# Appendix A. Coupling coefficients of the symmetric group approach as line-up cycles

## A.1 Premises and conventions

Consider $N$ electrons in $n$ orthonormal spatial orbitals, numbered $1,\dots,n$ in a fixed order. The same orbitals serve for both spins and for every configuration. The operators $a^\dagger_{p\sigma}$ and $a_{p\sigma}$, with $\sigma=\alpha,\beta$, obey the canonical anticommutation relations, $|0\rangle$ is the vacuum, and spin is measured in units of $\hbar$. The spin-summed excitation operators are defined by the first of the following relations, and the other two follow from it:

$$
E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad [E_{pq},a^\dagger_{r\sigma}]=\delta_{qr}\,a^\dagger_{p\sigma},\qquad E_{pq}|0\rangle=0. \tag{A1}
$$

A spin-free one-electron operator has the form $\sum_{pq}h_{pq}E_{pq}$, and a spin-free two-electron operator is a linear combination of the operators $E_{pq}E_{p'q'}-\delta_{qp'}E_{pq'}$. The matrices of the $E_{pq}$, together with the orbital integrals, therefore determine the matrix of a spin-free Hamiltonian.

A *configuration* $K$ is a set of occupation numbers $n_p\in\{0,1,2\}$ with sum $N$. It has $d$ doubly occupied orbitals $c_1,\dots,c_d$ and $k=N-2d$ singly occupied orbitals, the *open shells*, which are listed in ascending order, $o_1<\dots<o_k$. The *position* of the open shell $o_i$ is its rank $i$ in this list. Doubly occupied and empty orbitals are not counted in a position.

Permutations act on *slots*, which are the places in a list of orbitals and the corresponding factors of a product of one-electron spin functions. The permutation $P$ moves the content of slot $i$ to slot $P(i)$, and in a product the right-hand factor acts first. On a function $X$ of $m$ spins this means

$$
(PX)(\sigma_1,\dots,\sigma_m)=X(\sigma_{P(1)},\dots,\sigma_{P(m)}). \tag{A2}
$$

Let $\tau_t$ be the transposition of slots $t$ and $t+1$. The permutation that takes the content of slot $i$ to slot $j$ and keeps the order of all other contents is

$$
C_{j\leftarrow i}=\begin{cases}\tau_{j-1}\cdots\tau_{i+1}\tau_i, & j>i,\\ 1, & j=i,\\ \tau_j\tau_{j+1}\cdots\tau_{i-1}, & j<i.\end{cases} \tag{A3}
$$

It is a single cycle of length $|i-j|+1$, the identity being counted as a cycle of length one. Since it contains $|i-j|$ transpositions, its parity is $\operatorname{sgn}C_{j\leftarrow i}=(-1)^{i-j}$.

## A.2 Spin functions and their representation matrices

The spin functions are genealogical: the slots are coupled one at a time from left to right, with Condon–Shortley phases. A state $|s,\lambda\rangle$ of spin $s$ and projection $\lambda$ is extended by one slot according to

$$
|s\pm\tfrac12,\lambda\rangle=\pm\sqrt{\frac{s\pm\lambda+\frac12}{2s+1}}\;|s,\lambda-\tfrac12\rangle\,\alpha+\sqrt{\frac{s\mp\lambda+\frac12}{2s+1}}\;|s,\lambda+\tfrac12\rangle\,\beta . \tag{A4}
$$

A function $\Theta^m_\nu$ of $m$ spins with total spin $S$ and projection $M$ is thus labelled by a *path* $(S_1,\dots,S_m)$ of intermediate spins, with $S_0=0$ and $S_m=S$. The paths are numbered $\nu=1,2,\dots$ in ascending lexicographic order. For $m=0$ the one function is the constant 1, with $S=0$. Each step (A4) is a real orthogonal transformation, so the $\Theta^m_\nu$ form a real orthonormal basis for the given $S$ and $M$. Their number is the number of spin products with projection $S$ minus the number with projection $S+1$,

$$
f(m,S)=\binom{m}{m/2-S}-\binom{m}{m/2-S-1}, \tag{A5}
$$

where a binomial coefficient with a negative lower index is zero. The values of $S$ and $M$ are fixed from here on.

Every permutation commutes with the total spin operators and therefore maps this basis into its own span:

$$
P\,\Theta^m_\nu=\sum_\mu\Theta^m_\mu\,U^m_{\mu\nu}(P),\qquad U^m_{\mu\nu}(P)=\langle\Theta^m_\mu|P|\Theta^m_\nu\rangle . \tag{A6}
$$

Applying two permutations in turn gives $U^m(PQ)=U^m(P)\,U^m(Q)$, so the matrices form the spin representation of the symmetric group on $m$ slots. They are real, and they are orthogonal because $P$ preserves scalar products. They do not depend on $M$, because the spin-lowering operator commutes with $P$ and multiplies all the $\Theta^m_\nu$ by the same factor as it lowers $M$.

The bases for different numbers of slots are nested. A path with $S_2=0$ begins with the singlet $g=(\alpha\beta-\beta\alpha)/\sqrt2$. Coupling further slots to spin zero is the same as starting afresh, so the function of such a path is $g$ times a genealogical function of the remaining slots. These paths come first in lexicographic order, and among themselves they keep the order of their remainders. Hence

$$
g\otimes\Theta^m_\nu=\Theta^{m+2}_\nu,\qquad \nu\le f(m,S). \tag{A7}
$$

Let $N-m$ be even and non-negative, and let $\bar P$ be the permutation of $N$ slots that acts as $P$ on the last $m$ slots and fixes the others. By repeated use of (A7), the first $f(m,S)$ functions of $N$ spins are the $\Theta^m_\nu$ preceded by $(N-m)/2$ singlets. The permutation $\bar P$ leaves these singlets untouched, and each contributes $\langle g|g\rangle=1$ to a matrix element, so

$$
U^N_{\mu\nu}(\bar P)=U^m_{\mu\nu}(P),\qquad \mu,\nu\le f(m,S),\qquad \operatorname{sgn}\bar P=\operatorname{sgn}P. \tag{A8}
$$

Thus $U^m(P)$ is the leading block of a representation matrix of the symmetric group $\mathcal S_N$.

## A.3 Matrices of adjacent transpositions

By (A3), the matrix of a cycle $C_{j\leftarrow i}$ is a product of matrices $U^m(\tau_t)$. The transposition $\tau_t$ commutes with the squared spin of the first $r$ slots for every $r\ne t$: for $r<t$ it does not act on these slots, and for $r>t$ it permutes two of them. It therefore conserves every intermediate spin other than $S_t$. Its matrix on the first $t+1$ slots is independent of their spin projection, so the later coupling steps leave this matrix unchanged, and it may be evaluated at the highest projection.

Write $s=S_{t-1}$. If $S_{t+1}=s\pm1$, slots $t$ and $t+1$ are coupled to a triplet, since a singlet would leave the spin at $s$. A triplet is symmetric, so $\tau_t$ acts as $+1$.

If $S_{t+1}=s$ and $s>0$, there are two paths, with $S_t=s-\frac12$ and $S_t=s+\frac12$. Two applications of (A4) give their functions at projection $s$:

$$
\begin{aligned}
|-\rangle&=\frac{\sqrt{2s}\,|s,s\rangle\beta\alpha-|s,s-1\rangle\alpha\alpha}{\sqrt{2s+1}},\\
|+\rangle&=\frac{(2s+1)|s,s\rangle\alpha\beta-|s,s\rangle\beta\alpha-\sqrt{2s}\,|s,s-1\rangle\alpha\alpha}{\sqrt{(2s+1)(2s+2)}} .
\end{aligned} \tag{A9}
$$

The transposition exchanges $\alpha\beta$ with $\beta\alpha$ and leaves $\alpha\alpha$ unchanged. Taking scalar products, in the order $|-\rangle,|+\rangle$, gives

$$
Y(s)=\frac1{2s+1}\begin{pmatrix}1&2\sqrt{s(s+1)}\\ 2\sqrt{s(s+1)}&-1\end{pmatrix}. \tag{A10}
$$

For $s=S_{t+1}=0$ the path $|-\rangle$ does not exist, and $\tau_t$ acts on the singlet $|+\rangle$ as $-1$. These rules determine all $U^m(\tau_t)$, and through products all $U^m(P)$.

## A.4 Configuration state functions and the line-up rule

For a list of orbitals $L=(l_1,\dots,l_m)$ in any order and a function $X$ of $m$ spins, define

$$
|L;X\rangle=\sum_{\sigma_1,\dots,\sigma_m}X(\sigma_1,\dots,\sigma_m)\,a^\dagger_{l_1\sigma_1}\cdots a^\dagger_{l_m\sigma_m}|0\rangle . \tag{A11}
$$

If $X$ is a single spin product, $|PL;PX\rangle$ contains the same creation operators as $|L;X\rangle$, rearranged by $P$. Anticommutation then supplies the parity of $P$, and linearity extends the relation to every $X$:

$$
|L;X\rangle=\operatorname{sgn}(P)\,|PL;PX\rangle . \tag{A12}
$$

A permutation that brings a list of open shells into ascending order is called a *line-up permutation*. By (A12), lining up the orbitals costs a parity sign and applies the same permutation to the spin function.

A doubly occupied orbital is created by $D^\dagger_c=a^\dagger_{c\alpha}a^\dagger_{c\beta}$. As a product of two creation operators, $D^\dagger_c$ commutes with every creation operator, so its place in a string is immaterial. The *configuration state functions* (CSFs) are defined by

$$
\begin{aligned}
|K\nu\rangle&=D^\dagger_{c_1}\cdots D^\dagger_{c_d}\,|o_1\dots o_k;\Theta^k_\nu\rangle\\
&=2^{-d/2}\,|c_1c_1\dots c_dc_d\,o_1\dots o_k;\Theta^N_\nu\rangle,\qquad \nu\le f(k,S).
\end{aligned} \tag{A13}
$$

The second form follows from $\sum_{\sigma\sigma'}g(\sigma,\sigma')\,a^\dagger_{c\sigma}a^\dagger_{c\sigma'}=\sqrt2\,D^\dagger_c$ and (A7).

The commutator of a total spin operator with $a^\dagger_{l\sigma}$ acts on the spin label and leaves $l$ unchanged. Spin operators therefore act on $|L;X\rangle$ as they act on $X$, and the CSFs have the quantum numbers $S$ and $M$. The $2^k$ spin products of the open shells correspond one to one to the orthonormal determinants of $K$. The CSFs are consequently an orthonormal basis for the states of $K$ with these quantum numbers. CSFs of different configurations are orthogonal because they share no determinant.

The *coupling coefficients* are the matrix elements

$$
A^{pq}_{\mu\nu}(K',K)=\langle K'\mu|E_{pq}|K\nu\rangle .
$$

By (A1), $E_{pq}|L;X\rangle$ is a sum of kets in which one entry $q$ of the list is replaced by $p$, with $X$ unchanged. Hence $E_{pq}$ conserves $S$ and $M$. For $p=q$ it gives $E_{pp}|K\nu\rangle=n_p|K\nu\rangle$. For $p\ne q$ the result vanishes if $n_q=0$ or $n_p=2$. Otherwise it belongs to the one configuration $K'$ that has the occupations $n_p+1$ and $n_q-1$ and agrees with $K$ elsewhere. In what follows $p\ne q$, the numbers $n_p$ and $n_q$ refer to the ket $K$, and $k'$ is the number of open shells of $K'$. Four cases remain.

## A.5 The four cases

Equation (A1) gives $[E_{pq},D^\dagger_c]=0$ for $c\ne q$, and

$$
[E_{pq},D^\dagger_q]=a^\dagger_{p\alpha}a^\dagger_{q\beta}+a^\dagger_{q\alpha}a^\dagger_{p\beta}=\sqrt2\,G^\dagger_{pq},\qquad G^\dagger_{pq}=\sum_{\sigma\sigma'}g(\sigma,\sigma')\,a^\dagger_{p\sigma}a^\dagger_{q\sigma'} . \tag{A14}
$$

The middle expression is symmetric in $p$ and $q$, so $G^\dagger_{pq}=G^\dagger_{qp}$. Like $D^\dagger_c$, the operator $G^\dagger_{pq}$ commutes with every creation operator. Let $\mathcal D$ be the product of the $D^\dagger_c$ for the orbitals that are doubly occupied in both $K$ and $K'$. It commutes with $E_{pq}$ and passes through each of the following steps as a common factor.

### Case 1: singly occupied to empty ($n_q=1$, $n_p=0$)

Here $k'=k$. Let $i$ be the position of $q$ among the open shells of $K$, and $j$ that of $p$ among the open shells of $K'$. The operator $E_{pq}$ puts $p$ into slot $i$ and leaves the other open shells in ascending order. The list is therefore lined up by $C_{j\leftarrow i}$. With $L'$ denoting the ordered open-shell list of $K'$, (A12) gives

$$
E_{pq}|K\nu\rangle=(-1)^{i-j}\,\mathcal D\,|L';C_{j\leftarrow i}\Theta^k_\nu\rangle .
$$

Expanding the permuted spin function by (A6) and using the orthonormality of the CSFs yields

$$
A^{pq}_{\mu\nu}=(-1)^{i-j}\,U^k_{\mu\nu}(C_{j\leftarrow i}). \tag{A15}
$$

### Case 2: doubly to singly occupied ($n_q=2$, $n_p=1$)

Again $k'=k$, but now the open shell $p$ is replaced by the open shell $q$. Let $i$ be the position of $p$ in $K$ and $j$ that of $q$ in $K'$. By (A14), $E_{pq}$ replaces $D^\dagger_q$ by $\sqrt2\,G^\dagger_{pq}$, which can be moved next to the operator $a^\dagger_{p\sigma}$ in slot $i$. For either value of $\sigma$, one of the two terms of (A14) contains a repeated creation operator and vanishes. The surviving terms are

$$
a^\dagger_{q\alpha}a^\dagger_{p\beta}a^\dagger_{p\alpha}=-D^\dagger_p\,a^\dagger_{q\alpha},\qquad a^\dagger_{p\alpha}a^\dagger_{q\beta}a^\dagger_{p\beta}=-D^\dagger_p\,a^\dagger_{q\beta},
$$

and they combine into

$$
\sqrt2\,G^\dagger_{pq}\,a^\dagger_{p\sigma}=-D^\dagger_p\,a^\dagger_{q\sigma}. \tag{A16}
$$

Slot $i$ now holds $q$ with the spin that $p$ had, and $D^\dagger_p$ can be moved to the left to join the other pairs. The line-up is that of case 1, so

$$
A^{pq}_{\mu\nu}=-(-1)^{i-j}\,U^k_{\mu\nu}(C_{j\leftarrow i}). \tag{A17}
$$

### Case 3: doubly occupied to empty ($n_q=2$, $n_p=0$)

Here $k'=k+2$. Let $u<v$ be the two positions that $p$ and $q$ take among the open shells of $K'$, whichever of the two orbitals comes first. The operator $E_{pq}$ replaces $D^\dagger_q$ by $\sqrt2\,G^\dagger_{pq}$ and does not affect the old open shells. With (A7),

$$
E_{pq}|K\nu\rangle=\sqrt2\,\mathcal D\,|p\,q\,o_1\dots o_k;\,g\otimes\Theta^k_\nu\rangle=\sqrt2\,\mathcal D\,|p\,q\,o_1\dots o_k;\,\Theta^{k+2}_\nu\rangle . \tag{A18}
$$

The line-up must send slots 1 and 2 to the positions $u$ and $v$. The old open shells that precede both new ones move down by two slots, those between the new ones move down by one, and those beyond both stay in place. Because $G^\dagger_{pq}=G^\dagger_{qp}$, the orbitals $p$ and $q$ may be written in either order in (A18) without a change of sign. We put the lower-numbered orbital first if $u$ is even and second if $u$ is odd. The line-up permutation $Z_{uv}$ is then

$$
Z_{uv}:\quad
\begin{cases}
(1,2)\to(u,v), & u\text{ even},\\
(1,2)\to(v,u), & u\text{ odd},\\
r\to r-2, & 3\le r\le u+1,\\
r\to r-1, & u+2\le r\le v,\\
r\to r, & r>v.
\end{cases} \tag{A19}
$$

This choice makes $Z_{uv}$ a single cycle. Under the third and fourth rules, the slots $1,\dots,v$ fall into two descending chains,

$$
u\to u-2\to\cdots\qquad\text{and}\qquad v\to v-1\to\cdots\to u+1\to u-1\to\cdots,
$$

each of which stops on reaching slot 1 or slot 2. The first chain ends at slot 2 for even $u$ and at slot 1 for odd $u$, and the second chain ends at the other of these slots. For both parities, the first two rules send the end of the first chain to $v$ and the end of the second chain to $u$. The chains thus close into one cycle of length $v$.

The same mapping is obtained by exchanging the first two slots if $u$ is odd, then moving slot 2 to slot $v$, and finally moving slot 1 to slot $u$. Therefore

$$
Z_{uv}=C_{u\leftarrow1}\,C_{v\leftarrow2}\,\tau_1^{\,u},\qquad \operatorname{sgn}Z_{uv}=(-1)^{v-1}. \tag{A20}
$$

Applying (A12) and (A6) to (A18) gives

$$
A^{pq}_{\mu\nu}=\sqrt2\,(-1)^{v-1}\,U^{k+2}_{\mu\nu}(Z_{uv}),\qquad \mu\le f(k+2,S),\quad \nu\le f(k,S). \tag{A21}
$$

The coupling matrix is built from the leading $f(k,S)$ columns of the representation matrix.

### Case 4: singly occupied to singly occupied ($n_q=1$, $n_p=1$)

Here $k'=k-2$. Let $u<v$ be the positions of $p$ and $q$ among the open shells of $K$. The adjoint $E_{pq}^\dagger=E_{qp}$ leads from $K'$ to $K$ by case 3. The coefficients (A21) are real, so $A^{pq}_{\mu\nu}(K',K)=A^{qp}_{\nu\mu}(K,K')$. The transpose of an orthogonal representation matrix is the matrix of the inverse permutation, which gives

$$
A^{pq}_{\mu\nu}=\sqrt2\,(-1)^{v-1}\,U^{k}_{\mu\nu}(Z_{uv}^{-1}),\qquad \mu\le f(k-2,S),\quad \nu\le f(k,S). \tag{A22}
$$

The inverse of a cycle is a cycle of the same length and parity. The coupling matrix is now built from the leading rows.

## A.6 Result and consequences

Put $m=\max(k,k')$. Equations (A15), (A17), (A21) and (A22) share one form, which (A8) carries over to $\mathcal S_N$:

$$
\boxed{\;\langle K'\mu|E_{pq}|K\nu\rangle=\epsilon\,\operatorname{sgn}(P)\;\omega\;U^m_{\mu\nu}(P)=\epsilon\,\operatorname{sgn}(\bar P)\;\omega\;U^N_{\mu\nu}(\bar P)\;} \tag{A23}
$$

Here $\mu\le f(k',S)$ and $\nu\le f(k,S)$. The line-up cycle $P$, the additional sign $\epsilon$ and the occupation factor $\omega$ are as follows.

| Case | $(n_q,n_p)$ in $K$ | $k'-k$ | Positions | $P$ | $\operatorname{sgn}P$ | $\epsilon$ | $\omega$ |
|---|---|---|---|---|---|---|---|
| 1 | $(1,0)$ | $0$ | $q$ at $i$ in $K$; $p$ at $j$ in $K'$ | $C_{j\leftarrow i}$ | $(-1)^{i-j}$ | $+1$ | $1$ |
| 2 | $(2,1)$ | $0$ | $p$ at $i$ in $K$; $q$ at $j$ in $K'$ | $C_{j\leftarrow i}$ | $(-1)^{i-j}$ | $-1$ | $1$ |
| 3 | $(2,0)$ | $+2$ | $p,q$ at $u<v$ in $K'$ | $Z_{uv}$ | $(-1)^{v-1}$ | $+1$ | $\sqrt2$ |
| 4 | $(1,1)$ | $-2$ | $p,q$ at $u<v$ in $K$ | $Z_{uv}^{-1}$ | $(-1)^{v-1}$ | $+1$ | $\sqrt2$ |

The result holds for one orthonormal orbital set common to both spins and both configurations, and for the CSFs (A13) with ascending open shells and the spin basis of Section A.2. Three consequences follow.

**Independence of the orbital space.** The first form of (A23) contains the case, $S$, $m$ and two positions. It contains neither $n$, nor $M$, nor the orbital numbers themselves. Empty orbitals do not appear in (A13), and an orbital that is doubly occupied in both configurations contributes the factor $+1$ wherever it lies in the orbital order. A pair that moves from $q$ to $p$ contributes the sign $\epsilon=-1$, and a pair that is opened or closed contributes $\omega=\sqrt2$. For given $m$ and $S$ there are $m^2$ choices of $(i,j)$ and $m(m-1)/2$ choices of $(u,v)$. Case 2 is the negative of case 1, and case 4 is the transpose of case 3. At most $m(3m-1)/2$ matrices therefore supply all one-electron coupling coefficients with $p\ne q$ for this $m$ and $S$, whatever the number of orbitals.

**Sum rules.** The rows of $U^m(P)$ are orthonormal, and so are its columns. With $A$ denoting the coupling matrix,

$$
A^{\mathsf T}A=AA^{\mathsf T}=\mathbf 1\ \ (\text{cases 1, 2}),\qquad A^{\mathsf T}A=2\cdot\mathbf 1\ \ (\text{case 3}),\qquad AA^{\mathsf T}=2\cdot\mathbf 1\ \ (\text{case 4}). \tag{A24}
$$

**Two-electron coefficients.** If $E_{p'q'}|K\nu\rangle$ is not zero, it lies in a single configuration $K''$, whose CSFs are complete for the given $S$ and $M$. Inserting them gives

$$
\langle K'\mu|E_{pq}E_{p'q'}|K\nu\rangle=\big[A^{pq}(K',K'')\,A^{p'q'}(K'',K)\big]_{\mu\nu}. \tag{A25}
$$

The two-electron coupling coefficients are thus built from the same matrices, and they too are independent of $n$.

## A.7 Illustration: 3d to 4s excitation in the vanadium atom

Take a model of the vanadium atom with $N$ = 23 electrons, in which the nine orbitals from 1s to 3p are doubly occupied. The remaining five electrons occupy the orthonormal 3d orbitals $d_1,\dots,d_5$ and the 4s orbital, numbered in this order. We choose $S=3/2$, adapt the functions to spin and not to orbital angular momentum, and follow two successive 3d to 4s excitations:

$$
K_0=d_1d_2d_3d_4d_5\;\xrightarrow{\,E_{4s,d_2}\,}\;K_1=d_1d_3d_4d_5\,4s\;\xrightarrow{\,E_{4s,d_3}\,}\;K_2=d_1d_4d_5\,(4s)^2 .
$$

By (A5), the representation of $\mathcal S_N$ has dimension 326876, whereas the blocks needed here have the dimensions $f(5,\frac32)=4$ and $f(3,\frac32)=1$. Each of the four paths of five spins has one downward step, at slot $\nu+1$ for path $\nu$. Write $T_t=U^5(\tau_t)$. Section A.3 gives $T_1=\operatorname{diag}(-1,1,1,1)$. For $t=2,3,4$, the matrix $T_t$ is the unit matrix with the block in rows and columns $t-1$ and $t$ replaced by $Y\big((t-1)/2\big)$.

Compared with the full representation for $N$ = 23 (horizontal line), the leading block for $m$ open shells is small unless nearly all electrons are unpaired. The figure shows its dimension $f(m,S)$ at $S=3/2$ on a logarithmic scale, with a curve from (A5) joining the allowed odd values of $m$. The growth is nearly exponential, so at $m=5$ the first form of (A23) needs matrices whose dimension is smaller by a factor of 81719 than that of the matrices in the second form.

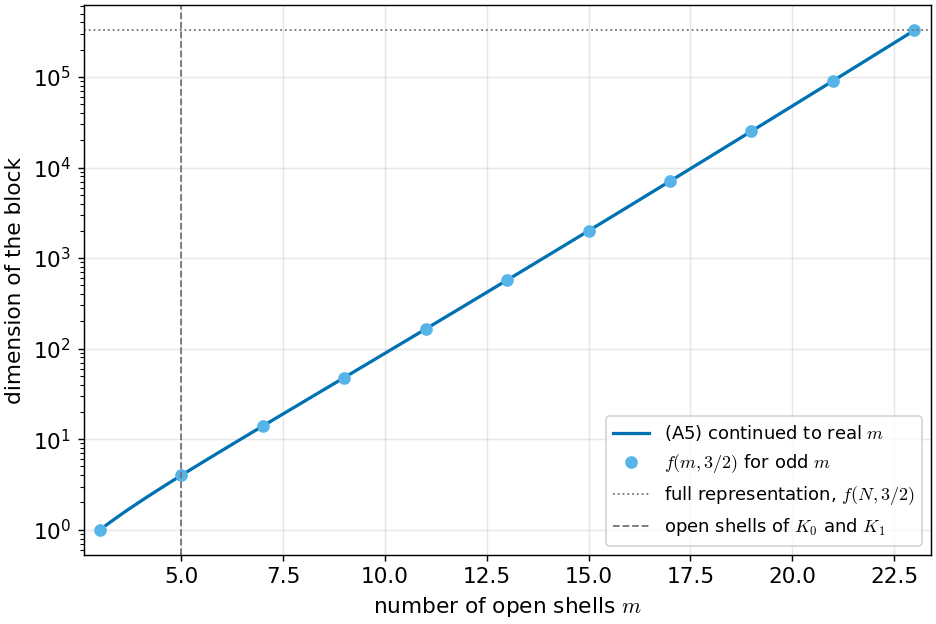

**First excitation, $3d^5\to3d^44s$.** This is case 1, with $d_2$ at position $i=2$ in $K_0$ and 4s at position $j=5$ in $K_1$. The line-up cycle $C_{5\leftarrow2}=\tau_4\tau_3\tau_2$ is odd, so $A^{\mathrm I}=-T_4T_3T_2$. The elements of this orthogonal matrix are:

| $A^{\mathrm I}_{\mu\nu}$ | $\nu=1$ | $\nu=2$ | $\nu=3$ | $\nu=4$ |
|---|---|---|---|---|
| $\mu=1$ | -0.5000 | -0.8660 | 0 | 0 |
| $\mu=2$ | -0.2887 | 0.1667 | -0.9428 | 0 |
| $\mu=3$ | -0.2041 | 0.1179 | 0.0833 | -0.9682 |
| $\mu=4$ | -0.7906 | 0.4564 | 0.3227 | 0.2500 |

**Second excitation, $3d^44s\to3d^34s^2$.** This is case 4, with $d_3$ and 4s at the positions $u=2$ and $v=5$ in $K_1$. By (A20), $Z_{25}=\tau_1\tau_4\tau_3\tau_2$, which is the even cycle $1\to2\to5\to4\to3\to1$. The coupling matrix $A^{\mathrm{II}}$ is $\sqrt2$ times the first row of $U^5(Z_{25}^{-1})=T_2T_3T_4T_1$.

By (A25), the double excitation from $K_0$ to $K_2$ has the matrix $A^{\mathrm{II}}A^{\mathrm I}$. Since $T_1$ commutes with $T_3$ and $T_4$, and $T_t^2=\mathbf 1$, this product is $-\sqrt2$ times the first row of $T_2T_1T_2$. Its last two elements vanish because $T_1$ and $T_2$ do not connect path 1 or 2 with path 3 or 4.

| $\nu$ | Path | $A^{\mathrm{II}}_{1\nu}$ | $(A^{\mathrm{II}}_{1\nu})^2$ | $(A^{\mathrm{II}}A^{\mathrm I})_{1\nu}$ |
|---|---|---|---|---|
| 1 | $(\frac12,0,\frac12,1,\frac32)$ | -0.7071 | 0.5000 | -0.7071 |
| 2 | $(\frac12,1,\frac12,1,\frac32)$ | 0.4082 | 0.1667 | 1.2247 |
| 3 | $(\frac12,1,\frac32,1,\frac32)$ | 0.2887 | 0.0833 | 0 |
| 4 | $(\frac12,1,\frac32,2,\frac32)$ | 1.1180 | 1.2500 | 0 |

The row $A^{\mathrm{II}}$ can also be obtained from determinants. For $M=3/2$, let $e_r$ be the spin product with $\beta$ in slot $r$ and $\alpha$ in the other four slots. Equation (A4) gives

$$
\Theta^5_\nu=\frac{\nu\,e_{\nu+1}-(e_1+\dots+e_\nu)}{\sqrt{\nu(\nu+1)}} . \tag{A26}
$$

The operator $E_{4s,d_3}$ annihilates the determinants of $K_1$ in which $d_3$ and 4s have the same spin, which leaves those with $e_2$ and $e_5$. In both, the new 4s creation operator passes two others to reach the old one. The result is $+D^\dagger_{4s}$ for $e_5$ and $-D^\dagger_{4s}$ for $e_2$. Hence $A^{\mathrm{II}}_{1\nu}=\langle e_5-e_2|\Theta^5_\nu\rangle$, which reproduces the tabulated row.

For a spin-free one-electron operator, the matrix element between $|K_1\nu\rangle$ and the quartet of $K_2$ is $h_{4s,d_3}A^{\mathrm{II}}_{1\nu}$. By (A24), the squared moduli of these elements add up to $2|h_{4s,d_3}|^2$. Because 4s occupies the last slot of $K_1$, the intermediate spin $S_4$ is the spin of the $3d^4$ group. For $h_{4s,d_3}\ne0$, the CSF with a quintet $3d^4$ group ($\nu=4$) therefore carries 62.5 % of this sum, and the three CSFs with a triplet group together carry 37.5 %.